THE ROTATION OPERATOR AS A FINITE POLYNOMIAL IN n·J

Problem

An angular momentum with quantum number j is rotated through an angle θ about a unit vector n.

(a) Find the polynomial equation of lowest degree that n·J satisfies.
(b) Write exp(−iθ n·J) as a polynomial in n·J and determine its degree.
(c) Find the operator of a full turn, θ = 2π.
(d) Give the polynomial explicitly for j = 1/2, j = 1 and j = 5/2.
(e) Apply the result to a rectangular radio-frequency pulse acting on a model ²⁷Al nucleus, whose spin is given as I = 5/2.

Premises and conventions

P1. The angular momentum is ħJ. The components of J are dimensionless Hermitian operators with

  [J_x, J_y] = iJ_z,  [J_y, J_z] = iJ_x,  [J_z, J_x] = iJ_y.   (1)

P2. The state space is a single multiplet of dimension 2j + 1, where 2j is a non-negative integer. It has an orthonormal basis |m⟩ with m = j, j − 1, …, −j. With J₊ = J_x + iJ_y, J₋ = J_x − iJ_y and the Condon–Shortley phases,

  J_z|m⟩ = m|m⟩,  J±|m⟩ = √[j(j + 1) − m(m ± 1)] |m ± 1⟩.   (2)

Sums and products over m or m′ run over these 2j + 1 values. An empty product equals 1.

P3. The axis n is a real unit vector and the angle θ is real. The operator of the active rotation is

  U(θ) = exp(−iθK),  K = n·J.

The exponential is defined by its power series, which converges for every finite matrix. A number added to an operator stands for that multiple of the identity.

Part (a). The equation satisfied by K

Step 1. The spectrum of K.

Write the axis in polar angles, n = (sin β cos α, sin β sin α, cos β), and define

  F(β) = exp(−iβJ_y) J_z exp(iβJ_y),
  G(β) = exp(−iβJ_y) J_x exp(iβJ_y).

Differentiation with respect to β replaces the operator X between the exponentials by −i[J_y, X]. By (1), −i[J_y, J_z] = J_x and −i[J_y, J_x] = −J_z. Hence F′ = G and G′ = −F, with F(0) = J_z and G(0) = J_x. This linear initial-value problem has a unique solution, and its first member is

  exp(−iβJ_y) J_z exp(iβJ_y) = J_z cos β + J_x sin β.   (3)

The same argument for the z axis uses −i[J_z, J_x] = J_y and −i[J_z, J_y] = −J_x, and gives

  exp(−iαJ_z) J_x exp(iαJ_z) = J_x cos α + J_y sin α.   (4)

Now put V = exp(−iαJ_z) exp(−iβJ_y). This operator is unitary because J_y and J_z are Hermitian. Apply (3) and then (4), noting that J_z commutes with exp(−iαJ_z):

  V J_z V† = J_z cos β + (J_x cos α + J_y sin α) sin β = K.

The vectors |m; n⟩ = V|m⟩ therefore form an orthonormal basis, and

  K|m; n⟩ = V J_z|m⟩ = m|m; n⟩.   (5)

For every axis, K has the 2j + 1 simple eigenvalues j, j − 1, …, −j.

Step 2. The product identity.

Let f be any polynomial. Repeated use of (5) gives f(K)|m; n⟩ = f(m)|m; n⟩. An operator is zero if and only if it annihilates every vector of a basis. Thus f(K) = 0 if and only if f(m) = 0 for all 2j + 1 values of m.

The polynomial W(x) = ∏_m (x − m) has these zeros by construction, so

  W(K) = ∏_m (K − m) = 0.   (6)

A non-zero polynomial of degree at most 2j has at most 2j zeros and cannot vanish at all 2j + 1 eigenvalues. Equation (6), of degree 2j + 1, is therefore the equation of lowest degree that K satisfies. Equivalently, the operators 1, K, K², …, K^(2j) are linearly independent.

Part (b). The polynomial for U

Step 3. Lagrange polynomials.

For each m define the polynomial of degree 2j

  L_m(x) = ∏_(m′≠m) (x − m′)/(m − m′).   (7)

At x = m every factor equals 1. At any other eigenvalue one factor vanishes. So L_m(m′) is 1 for m′ = m and 0 for m′ ≠ m.

If r(x) is a polynomial of degree at most 2j, then

  r(x) = Σ_m r(m) L_m(x).   (8)

Indeed, the difference of the two sides has degree at most 2j and vanishes at 2j + 1 points, so it is the zero polynomial. This is Lagrange's interpolation formula.

By Step 2, the operator L_m(K) leaves |m; n⟩ unchanged and annihilates the other basis vectors. It is the projector |m; n⟩⟨m; n|. Formula (8) with r = 1 gives the completeness relation

  Σ_m L_m(K) = 1.   (9)

Step 4. Reduction of every power of K.

For an integer k ≥ 0, divide x^k by W(x):

  x^k = q_k(x) W(x) + r_k(x).

The remainder r_k has degree at most 2j, since W has degree 2j + 1. At x = m the first term vanishes, so r_k(m) = m^k, with m⁰ = 1 for every m. Formula (8) then fixes the remainder as r_k(x) = Σ_m m^k L_m(x).

Powers of a single operator commute, so an identity between polynomials remains true when x is replaced by K. The term containing W(K) drops out by (6), which leaves

  K^k = Σ_m m^k L_m(K).   (10)

Step 5. Summation of the series.

Insert (10) into the exponential series:

  U(θ) = Σ_k [(−iθ)^k/k!] Σ_m m^k L_m(K)
     = Σ_m [Σ_k (−imθ)^k/k!] L_m(K).

The order of summation may be exchanged because the sum over m is finite and each series in k converges. The series in brackets is exp(−imθ). The result is

  exp(−iθ n·J) = Σ_m exp(−imθ) ∏_(m′≠m) (n·J − m′)/(m − m′).   (11)

Every term on the right has degree 2j in K. Collecting powers gives

  U(θ) = c₀(θ) + c₁(θ) K + … + c_(2j)(θ) K^(2j).   (12)

The coefficients are unique, by the linear independence shown in Step 2. They depend on j and θ but not on n, because the eigenvalues that enter (7) do not depend on n. The premises used are P1 to P3, so (11) holds on a single multiplet for every real angle and every axis.

Step 6. The degree.

Let j > 0. The coefficient of x^(2j) in L_m(x) is the reciprocal of the product of the denominators in (7). The j + m values m′ < m contribute the factors 1, 2, …, j + m. The j − m values m′ > m contribute −1, −2, …, −(j − m). Therefore

  ∏_(m′≠m) (m − m′) = (−1)^(j−m) (j + m)! (j − m)!.

Put ℓ = j − m, which runs from 0 to 2j, and split the phase as

  exp(−imθ) = [exp(−iθ/2)]^(2j−ℓ) [exp(iθ/2)]^ℓ.

The highest coefficient in (12) becomes

  c_(2j) = Σ_ℓ [exp(−iθ/2)]^(2j−ℓ) [−exp(iθ/2)]^ℓ / [(2j − ℓ)! ℓ!].

By the binomial theorem this sum is [exp(−iθ/2) − exp(iθ/2)]^(2j)/(2j)!, that is,

  c_(2j) = [−2i sin(θ/2)]^(2j)/(2j)!.   (13)

The degree is thus 2j unless sin(θ/2) = 0, which means that θ is an integer multiple of 2π. Those angles are treated next.

Part (c). The full turn

Step 7. Since j − m is an integer, and so is 2j,

  exp(−2πim) = exp(−2πij) exp[2πi(j − m)] = exp(−2πij) = (−1)^(2j).

This phase is the same for all m. Increasing θ by 2π therefore multiplies every term of (11) by the same factor:

  U(θ + 2π) = (−1)^(2j) U(θ).

At θ = 0, equation (11) reduces to (9), so U(0) = 1 and

  U(2π) = (−1)^(2j),  U(4π) = 1.   (14)

A full turn about any axis is +1 for integer j and −1 for half-integer j. At every integer multiple of 2π the polynomial reduces to a constant, in agreement with the vanishing of (13).

Part (d). Explicit polynomials

Step 8. Spin 1/2.

Equation (6) reads K² = 1/4. The Lagrange polynomials for m = +1/2 and m = −1/2 are 1/2 + x and 1/2 − x. Equation (11) gives

  U(θ) = exp(−iθ/2)(1/2 + K) + exp(iθ/2)(1/2 − K)
     = cos(θ/2) − 2i sin(θ/2) n·J.   (15)

The coefficient of n·J agrees with (13), and θ = 2π gives −1, as (14) requires.

Step 9. Spin 1.

Equation (6) reads (K − 1)K(K + 1) = 0, or K³ = K. From (7),

  L₁(x) = (x² + x)/2,  L₀(x) = 1 − x²,  L₋₁(x) = (x² − x)/2.

Equation (11) gives

  U(θ) = exp(−iθ)(K² + K)/2 + (1 − K²) + exp(iθ)(K² − K)/2.

The coefficient of K is [exp(−iθ) − exp(iθ)]/2 = −i sin θ. The coefficient of K² is [exp(−iθ) + exp(iθ)]/2 − 1 = cos θ − 1. Hence

  U(θ) = 1 − i sin θ (n·J) − (1 − cos θ)(n·J)².   (16)

Formula (13) gives c₂ = −2 sin²(θ/2) = −(1 − cos θ), as found here. At θ = 2π the operator is +1.

Step 10. Spin 5/2.

The eigenvalues form three pairs ±μ with μ = 1/2, 3/2, 5/2, and (6) reads

  (K² − 1/4)(K² − 9/4)(K² − 25/4) = 0.

In L_μ(x), the factor belonging to m′ = −μ is (x + μ)/(2μ). The two factors belonging to another pair ±ν combine to (x² − ν²)/(μ² − ν²). Let Q denote the product of these combined factors over the two pairs with ν ≠ μ. Then

  L_μ(x) = Q(x)(μ + x)/(2μ),  L_(−μ)(x) = Q(x)(μ − x)/(2μ),

and the pair ±μ contributes to (11) the operator

  [cos μθ − i(K/μ) sin μθ] Q(K).   (17)

Label each Q by the odd number 2μ. The denominators are (−2)(−6) = 12, (2)(−4) = −8 and (6)(4) = 24, so

  Q₁ = (K² − 9/4)(K² − 25/4)/12 = 75/64 − (17/24)K² + (1/12)K⁴,
  Q₃ = −(K² − 1/4)(K² − 25/4)/8 = −25/128 + (13/16)K² − (1/8)K⁴,
  Q₅ = (K² − 1/4)(K² − 9/4)/24 = 3/128 − (5/48)K² + (1/24)K⁴.

The three add up to 1, as (9) requires. Abbreviate

  C₁ = cos(θ/2),  C₃ = cos(3θ/2),  C₅ = cos(5θ/2),
  S₁ = sin(θ/2),  S₃ = sin(3θ/2),  S₅ = sin(5θ/2).

The sum of the three contributions (17) is

  U(θ) = C₁Q₁ + C₃Q₃ + C₅Q₅ − iK[2S₁Q₁ + (2/3)S₃Q₃ + (2/5)S₅Q₅].

Collecting powers of K gives

  U(θ) = a₀ + a₂K² + a₄K⁴ − i(a₁K + a₃K³ + a₅K⁵),   (18)

with the real coefficients

  a₀ = (75/64)C₁ − (25/128)C₃ + (3/128)C₅,
  a₂ = −(17/24)C₁ + (13/16)C₃ − (5/48)C₅,
  a₄ = (1/12)C₁ − (1/8)C₃ + (1/24)C₅,
  a₁ = (75/32)S₁ − (25/192)S₃ + (3/320)S₅,
  a₃ = −(17/12)S₁ + (13/24)S₃ − (1/24)S₅,
  a₅ = (1/6)S₁ − (1/12)S₃ + (1/60)S₅.   (19)

The identity 16 sin⁵(θ/2) = 10S₁ − 5S₃ + S₅ turns the last coefficient into

  a₅ = (4/15) sin⁵(θ/2),   (20)

so that −ia₅ agrees with (13) for 2j = 5. At θ = 2π the three sines vanish and the three cosines equal −1. Then U = −(Q₁ + Q₃ + Q₅) = −1, in agreement with (14).

Part (e). Pulse propagator for I = 5/2

Step 11. The pulse as a rotation.

From here on J is the nuclear spin operator and j = I = 5/2. One further premise defines the model.

P4. The nucleus is an isolated spin, without quadrupole coupling and without relaxation. It is subject to a static field along z and, for 0 ≤ t ≤ t_p, to a transverse field of constant magnitude that rotates about z with angular frequency ω. During the pulse

  H(t) = ħ[ω₀J_z + ω₁(J_x cos ωt + J_y sin ωt)].

The Larmor frequency ω₀ and the frequency ω are signed, positive for counterclockwise motion seen from +z. The x axis is chosen so that the nutation frequency ω₁ is positive.

By (4) with α = ωt,

  H(t) = ħ exp(−iωtJ_z)(ω₀J_z + ω₁J_x) exp(iωtJ_z).

Define the rotating-frame state χ by ψ(t) = exp(−iωtJ_z) χ(t). In the Schrödinger equation iħ dψ/dt = Hψ, the derivative of the exponential contributes ħωJ_z ψ on the left. Move this term to the right and multiply by exp(iωtJ_z)/ħ:

  i dχ/dt = (ΔJ_z + ω₁J_x)χ,  Δ = ω₀ − ω.

The operator in parentheses is constant in time and equals Ω n·J, where

  Ω = √(ω₁² + Δ²),  n = (ω₁/Ω, 0, Δ/Ω).

Integration over the pulse gives

  χ(t_p) = U(θ) χ(0),  θ = Ωt_p.   (21)

Under P4 the rotating-frame propagator is therefore the polynomial (18). The factor exp(−iωtJ_z) multiplies each |m⟩ by a phase, so the populations of the states |m⟩ are the same in both frames.

Step 12. Action on the state |5/2⟩.

Order the basis as m = 5/2, 3/2, …, −5/2. By (2), and since J_x = (J₊ + J₋)/2, the matrix of K = n_x J_x + n_z J_z is real, symmetric and tridiagonal. Its diagonal elements are n_z m. The elements next to the diagonal are, in order,

  (n_x/2) × (√5, √8, 3, √8, √5).

Take χ(0) = |5/2⟩ and define real vectors by w₀ = |5/2⟩ and w_(k+1) = K w_k. By (18), the amplitudes A_m = ⟨m|U(θ)|5/2⟩ have the parts

  Re A_m = ⟨m|(a₀w₀ + a₂w₂ + a₄w₄),
  Im A_m = −⟨m|(a₁w₁ + a₃w₃ + a₅w₅).   (22)

The populations are p_m = |A_m|². Five products of a matrix with a vector thus determine the final state.

Step 13. Two closed results for checking.

First, each factor K lowers m by at most one unit. The vectors w₀ to w₄ therefore have no component along |−5/2⟩, and that component of w₅ is the product of the five off-diagonal elements:

  ⟨−5/2|K⁵|5/2⟩ = (n_x/2)⁵ √5 · √8 · 3 · √8 · √5 = (15/4) n_x⁵.

With (20) and (22) this gives

  A_(−5/2) = −i[n_x sin(θ/2)]⁵.   (23)

Second, the mean spin v(θ) = ⟨χ(0)|U†JU|χ(0)⟩ can be found without the polynomial. Since dU/dθ = −iKU, the derivative of each component v_a is the expectation value of i[K, J_a] in the rotated state. By (1), i[K, J_a] = (n × J)_a, so dv/dθ = n × v. The solution with initial value v₀ is

  v(θ) = (n·v₀)n + [v₀ − (n·v₀)n] cos θ + (n × v₀) sin θ,

as substitution shows with n × (n × v₀) = (n·v₀)n − v₀. The mean spin turns through θ about n in the right-handed sense. For the state |5/2⟩, equation (2) gives v₀ = (0, 0, 5/2). With 1 − n_z² = n_x², the z component after the pulse is

  ⟨J_z⟩ = (5/2)(n_z² + n_x² cos θ).   (24)

Step 14. Numerical illustration.

Take the assumed model parameters ω₁/2π = 40 kHz, Δ/2π = 30 kHz and t_p = 6.25 µs. The results that follow belong to this model of the ²⁷Al spin. Step 11 gives

  Ω/2π = 50 kHz,  n = (0.800, 0, 0.600),
  θ = 1.9635 rad = 112.5°.

The coefficients (19) of the propagator (18) are

  a₀ = 0.84719,  a₂ = -1.21074,  a₄ = 0.17702,
  a₁ = 1.91416,  a₃ = -1.03138,  a₅ = 0.10597.

The vectors of Step 12, with components ordered from m = 5/2 to m = −5/2, are

  w₀ = (1, 0, 0, 0, 0, 0),
  w₁ = (1.5000, 0.8944, 0, 0, 0, 0),
  w₂ = (3.0500, 2.1466, 1.0119, 0, 0, 0),
  w₃ = (6.4950, 5.8048, 2.7322, 1.2143, 0, 0),
  w₄ = (14.9345, 14.1248, 8.8443, 2.9144, 1.3738, 0),
  w₅ = (35.0354, 36.0763, 22.1309, 11.2931, 2.0608, 1.2288).

Equation (22) gives the rotating-frame amplitudes and the populations:

  m = +5/2:  Re A = -0.2018,  Im A = 0.1147,  p = 0.0539
  m = +3/2:  Re A = -0.0986,  Im A = 0.4517,  p = 0.2138
  m = +1/2:  Re A = 0.3405,  Im A = 0.4726,  p = 0.3393
  m = −1/2:  Re A = 0.5159,  Im A = 0.0556,  p = 0.2693
  m = −3/2:  Re A = 0.2432,  Im A = -0.2184,  p = 0.1068
  m = −5/2:  Re A = 0,  Im A = -0.1302,  p = 0.0170

Before rounding, the populations add up to 1.0000, as unitarity requires. Equation (23) gives Im A = -0.1302 for m = −5/2, in agreement with the last row. The populations give Σ_m m p_m = 0.2877, and the independent formula (24) gives ⟨J_z⟩ = 0.2877.

If the pulse is lengthened to t_p = 2π/Ω = 20 µs, then θ = 2π and by (14) the rotating-frame propagator is −1. Every population returns to its initial value, while χ changes sign. The state χ itself is restored at t_p = 4π/Ω = 40 µs.

The plot below shows the six populations p_m from (22) against the pulse length over one full turn, for the initial state |5/2⟩ with ω₁/2π = 40 kHz and Δ/2π = 30 kHz; the vertical line marks the pulse of 6.25 µs evaluated above. The population spreads to lower m and flows back into |5/2⟩, symmetrically about t_p = 10 µs, where θ = π. Because the axis n is tilted out of the transverse plane, the inversion is incomplete: by (23), the population of |−5/2⟩ reaches only n_x¹⁰ = 0.107.

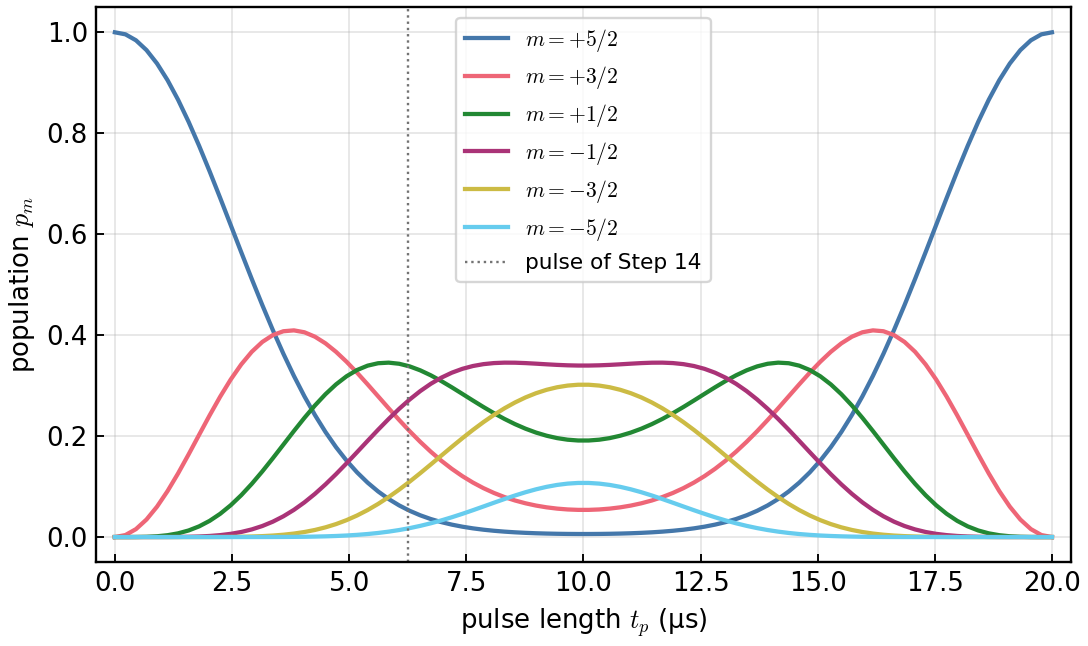

